# Radical supply to the bottom of a hole with sticky walls

**Lecturer:** A cylindrical hole in oxide has depth $L$, diameter $d$ and aspect ratio $A=L/d$ = 50. The density of CF₂ just inside the mouth is held at $n_0$. A radical is lost with probability $s$ = 0.01 at each impact on the side wall, and with probability $b$ at each impact on the bottom. For $b$ I take an assumed value of 0.1. The bottom density is $n_b$, and $r=n_b/n_0$. Starting from this state each time, predict the sign and size of the response of $r$ to four changes:

1. The hole is deepened to $A$ = 60 at the same diameter.
2. The wall sticking probability is halved.
3. The bottom reaction probability is doubled.
4. The temperature of the gas and the hole is raised from 300 K to 450 K.

**Student:** Before I predict anything, which model am I predicting with?

**Lecturer:** These are its premises. Radicals collide with the walls and not with each other, and they leave the walls diffusely. The hole is long compared with its diameter, so transport along it is Knudsen diffusion with $D=d\bar v/3$, where $\bar v$ is the mean thermal speed. Both loss probabilities are small compared with 1, and the impact flux on any surface is taken as $n\bar v/4$. The temperature is uniform, no radicals are created inside the hole, and the density profile is steady at each depth.

**Student:** Then balance a thin slice for me.

**Lecturer:** Let $z$ run from the mouth to the bottom. The slice has cross-section $\pi d^2/4$ and perimeter $\pi d$. Net diffusion into it replaces what its wall removes:

$$D\,\frac{d^2n}{dz^2}\,\frac{\pi d^2}{4}=s\,\frac{n\bar v}{4}\,\pi d
\quad\Rightarrow\quad
\frac{d^2n}{dz^2}=\frac{3s}{d^2}\,n .$$

The density therefore varies over the length $\ell=d/\sqrt{3s}$, which is 5.77 diameters here. The hole is $p=L/\ell=A\sqrt{3s}$ = 8.66 such lengths deep.

**Student:** And the bottom?

**Lecturer:** The diffusive flux arriving there equals the flux consumed:

$$-D\,\frac{dn}{dz}\Big|_{L}=b\,\frac{n_b\bar v}{4}
\quad\Rightarrow\quad
-\ell\,\frac{dn}{dz}\Big|_{L}=\beta\,n_b,\qquad
\beta=\frac{3b}{4\sqrt{3s}}=b\sqrt{\frac{3}{16\,s}} .$$

The solution that meets this condition is

$$n(z)=n_b\left[\cosh\frac{L-z}{\ell}+\beta\sinh\frac{L-z}{\ell}\right].$$

Setting $n(0)=n_0$ gives the result:

$$r=\frac{n_b}{n_0}=\frac{1}{\cosh p+\beta\sinh p}.$$

With $\beta$ = 0.433, the starting state has $r$ = 2.42 × 10⁻⁴.

**Student:** Two hyperbolic functions are hard to reason with in my head.

**Lecturer:** Write them as exponentials:

$$r=\frac{2e^{-p}}{1+\beta}\;\frac{1}{1+\rho\,e^{-2p}},\qquad \rho=\frac{1-\beta}{1+\beta}.$$

Since $\beta>0$, $|\rho|<1$. The smallest $p$ among our states belongs to the halved sticking probability, and there $e^{-2p}$ is 4.80 × 10⁻⁶. For reasoning we can therefore use

$$r\simeq\frac{2e^{-p}}{1+\beta}.$$

The exponential describes loss on the way down. The factor $1/(1+\beta)$ describes the drain at the bottom. For the calculations we return to the full formula.

## Change 1: a deeper hole

**Student:** The depth grows by a factor of 1.2. Shouldn't the bottom density fall by about that factor, since diffusive resistance is proportional to length?

**Lecturer:** Test that idea where resistance alone matters, with walls that do not stick. As $s\to0$, $\cosh p\to1$ and $\beta\sinh p\to\beta p=3Ab/4$, so

$$r\to\frac{1}{1+\tfrac34Ab}.$$

In that limit the same deepening multiplies $r$ by 0.864. The fall is smaller than your proportional rule gives, because the term $\tfrac34Ab$ in the denominator grows in proportion to depth, while the 1 stays the same.

**Student:** So sticky walls make it worse than that?

**Lecturer:** Reason it through. The added depth is 10 diameters, or 1.73 decay lengths. The bottom parameter $\beta$ does not contain $A$, so it stays put. The sign is negative, and the predicted factor is

$$\frac{r_{\text{new}}}{r_{\text{old}}}\simeq e^{-(p_{\text{new}}-p_{\text{old}})},$$

which is 0.177.

**Student:** And the full formula?

**Lecturer:** With $p$ = 10.4 it gives $r$ = 4.28 × 10⁻⁵. The ratio to the starting value is 0.177, in agreement with the reasoning.

Aspect ratio $A$ is varied in the plot, which shows $r$ on a logarithmic scale for sticky walls with $s$ = 0.01 and for walls that do not stick, both with $b$ fixed at 0.1. The sticky-wall curve is nearly a straight line, the mark of exponential loss, while the other falls only gently between the two marked holes.

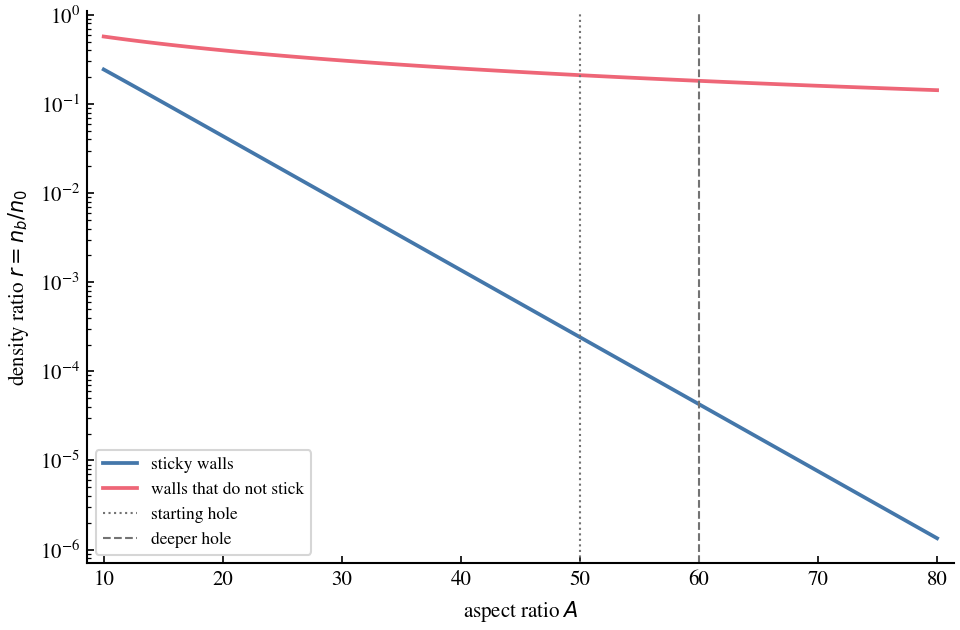

**Student:** What if the depth stays fixed and the hole is made narrower instead?

**Lecturer:** The formula contains $L$ and $d$ through $A$ alone. Narrowing the hole until $A$ = 60 gives the same factor. Scaling depth and diameter together leaves $r$ unchanged.

## Change 2: less sticky walls

**Student:** Half the sticking means half the loss per impact. Does the bottom density double?

**Lecturer:** That would need $r$ to be inversely proportional to $s$. Here $s$ sits inside an exponent, as $p\propto\sqrt s$. Halving it lowers $p$ from 8.66 to 6.12. Taken alone, that multiplies the bottom density by 12.6.

**Student:** But $\beta$ has $s$ in its denominator. Less sticking makes $\beta$ larger, and a larger $\beta$ lowers $r$. Couldn't the sign reverse?

**Lecturer:** The objection identifies a real opposing term. First see why it is there. Over one decay length, diffusion carries a flux per unit density of $D/\ell=\bar v\sqrt{3s}/3$. The bottom consumes $b\bar v/4$ per unit density. Their ratio is

$$\frac{b\bar v/4}{D/\ell}=\frac{3b}{4\sqrt{3s}}=\beta .$$

With less sticking the decay length grows, and diffusion across it supplies the bottom less readily. The bottom then depresses its own density more strongly.

**Student:** So which effect wins?

**Lecturer:** Differentiate the full result, using $s\,dp/ds=p/2$ and $s\,d\beta/ds=-\beta/2$:

$$\frac{d\ln r}{d\ln s}=-\,\frac{p\sinh p+\beta\,(p\cosh p-\sinh p)}{2\,(\cosh p+\beta\sinh p)} .$$

The bracket $p\cosh p-\sinh p$ is zero at $p=0$ and has derivative $p\sinh p$, which is positive for $p>0$. Hence the bracket is positive, and the whole expression is negative for every positive $p$ and $\beta$. Within this model, less wall sticking raises the bottom density.

**Student:** Then give me the size with the opposing term included.

**Lecturer:** The parameter $\beta$ rises from 0.433 to 0.612. The drain factor therefore changes by

$$\frac{1+\beta_{\text{old}}}{1+\beta_{\text{new}}},$$

which is 0.889. Multiplied by the gain from the exponential, this predicts a factor of 11.2. The full formula gives $r$ = 0.00272, a factor of 11.2 above the start.

## Change 3: a more reactive bottom

**Student:** Now the sink at the bottom is twice as strong. Does the density there halve?

**Lecturer:** It would halve if the arriving flux were fixed. But a lower bottom density steepens the profile, and diffusion then delivers more. In the formula, $\beta$ doubles while $p$ stays the same, so

$$\frac{r_{\text{new}}}{r_{\text{old}}}\simeq\frac{1+\beta}{1+2\beta},$$

with $\beta$ at its old value. This lies between $\tfrac12$ and 1 for any positive $\beta$. The sign is negative, and the predicted factor is 0.768.

**Student:** And calculated?

**Lecturer:** With $b$ = 0.200, the full formula gives $r$ = 1.86 × 10⁻⁴, which is 0.768 times the starting value.

**Student:** So a more reactive bottom reacts less, because fewer radicals are there?

**Lecturer:** Separate density from consumption. The consumed flux is $b\,r\,n_0\bar v/4$. It contains the product $br$, and

$$\frac{d(br)}{db}=\frac{\cosh p}{(\cosh p+\beta\sinh p)^2}>0 .$$

Consumption rises while density falls. For the doubled $b$, the consumed flux changes by twice the density factor, which is 1.54. That is a gain, but less than a doubling.

**Student:** If the bottom wants more radicals, why can't it draw on everything that enters the mouth?

**Lecturer:** Count the losses. Per unit mouth area, and in units of $n_0\bar v/4$, the net entering flux is

$$\Phi=\frac{4\sqrt{3s}}{3}\;\frac{\sinh p+\beta\cosh p}{\cosh p+\beta\sinh p}.$$

In the starting state $\Phi$ = 0.231. The bottom consumes $br$ = 2.42 × 10⁻⁵ in the same units. Its share of the entering radicals is 1.05 × 10⁻⁴, and the side wall takes the rest. The extra demand at the bottom must be met through this lossy column.

## Change 4: a hotter gas

**Student:** Here I'm confident. Faster radicals diffuse faster, so more of them should reach the bottom. Is the sign positive?

**Lecturer:** Hold $s$ and $b$ fixed, so that temperature is the one thing changed. The diffusion coefficient is proportional to $\bar v$. What else is?

**Student:** The impact rate on the side wall. And the impact rate on the bottom.

**Lecturer:** Then $\bar v$ cancels from the slice balance and from the bottom condition. Neither $p$ nor $\beta$ contains it. The predicted response of $r$ is zero, and the calculated factor is 1: faster radicals travel sooner, but they also hit the wall sooner.

**Student:** Surely the bottom notices something.

**Lecturer:** It notices the impact flux $n_b\bar v/4$. Since $\bar v=\sqrt{8k_BT/(\pi m)}$, with $m$ the radical's mass, that flux is proportional to $\sqrt T$ at fixed $n_0$. The rise in temperature multiplies it by 1.22.

**Student:** What if the partial pressure at the mouth is held fixed, rather than the density?

**Lecturer:** Then the ideal-gas law makes $n_0$ proportional to $1/T$. The bottom density changes by a factor of 0.667, and the impact flux, now proportional to $1/\sqrt T$, by 0.816. The ratio $r$ is still unchanged. The sign of the flux response depends on which mouth condition is held, so that condition belongs in the question.

## Undoing the deeper hole

**Student:** Suppose I have deepened the hole to $A$ = 60 and want the old bottom density back. Can I raise the mouth density?

**Lecturer:** The equations are linear in $n$, so $n_b=r\,n_0$ with $r$ independent of $n_0$. You must multiply $n_0$ by the inverse of the loss factor from the first change, which is 5.65.

**Student:** And if I leave $n_0$ alone and reduce the wall sticking instead? Keeping $p=A\sqrt{3s}$ constant should do it.

**Lecturer:** That requires $s\propto1/A^2$, which gives $s$ = 0.00694. Is anything else in the formula affected?

**Student:** $\beta$ goes up, because $s$ went down. So $r$ is still slightly too low?

**Lecturer:** It is below its old value, by a factor of 0.943. We showed that $r$ rises as $s$ falls, so the required sticking probability must be lower than your estimate. Solving the full formula for the old $r$ at the new depth gives $s$ = 0.00685.

## Comparing the responses

**Student:** The changes had different sizes. How do I compare the parameters fairly?

**Lecturer:** Use the same small relative change in each. From $r\simeq2e^{-p}/(1+\beta)$,

$$\frac{\partial\ln r}{\partial\ln A}\simeq-p,\qquad
\frac{\partial\ln r}{\partial\ln s}\simeq-\frac p2+\frac{\beta}{2(1+\beta)},\qquad
\frac{\partial\ln r}{\partial\ln b}\simeq-\frac{\beta}{1+\beta}.$$

In the starting state their magnitudes are 8.66, 4.18 and 0.302, and all three are negative. To first order, a rise of 1 percent in a parameter lowers $r$ by that many percent.

**Student:** So aspect ratio comes first, then wall sticking, then the bottom. And the four answers?

**Lecturer:** Each factor multiplies the starting value of $r$:

| Change | Sign | Factor by reasoning | Factor by full formula |
|---|---|---:|---:|
| Deeper hole | negative | 0.177 | 0.177 |
| Wall sticking halved | positive | 11.2 | 11.2 |
| Bottom reactivity doubled | negative | 0.768 | 0.768 |
| Higher temperature, fixed $s$ and $b$ | zero | 1 | 1 |

These numbers belong to the model with the assumed bottom reaction probability. The cancellation of $\bar v$ and the signs follow from the formula for any positive $A$, $s$ and $b$ that meet the premises.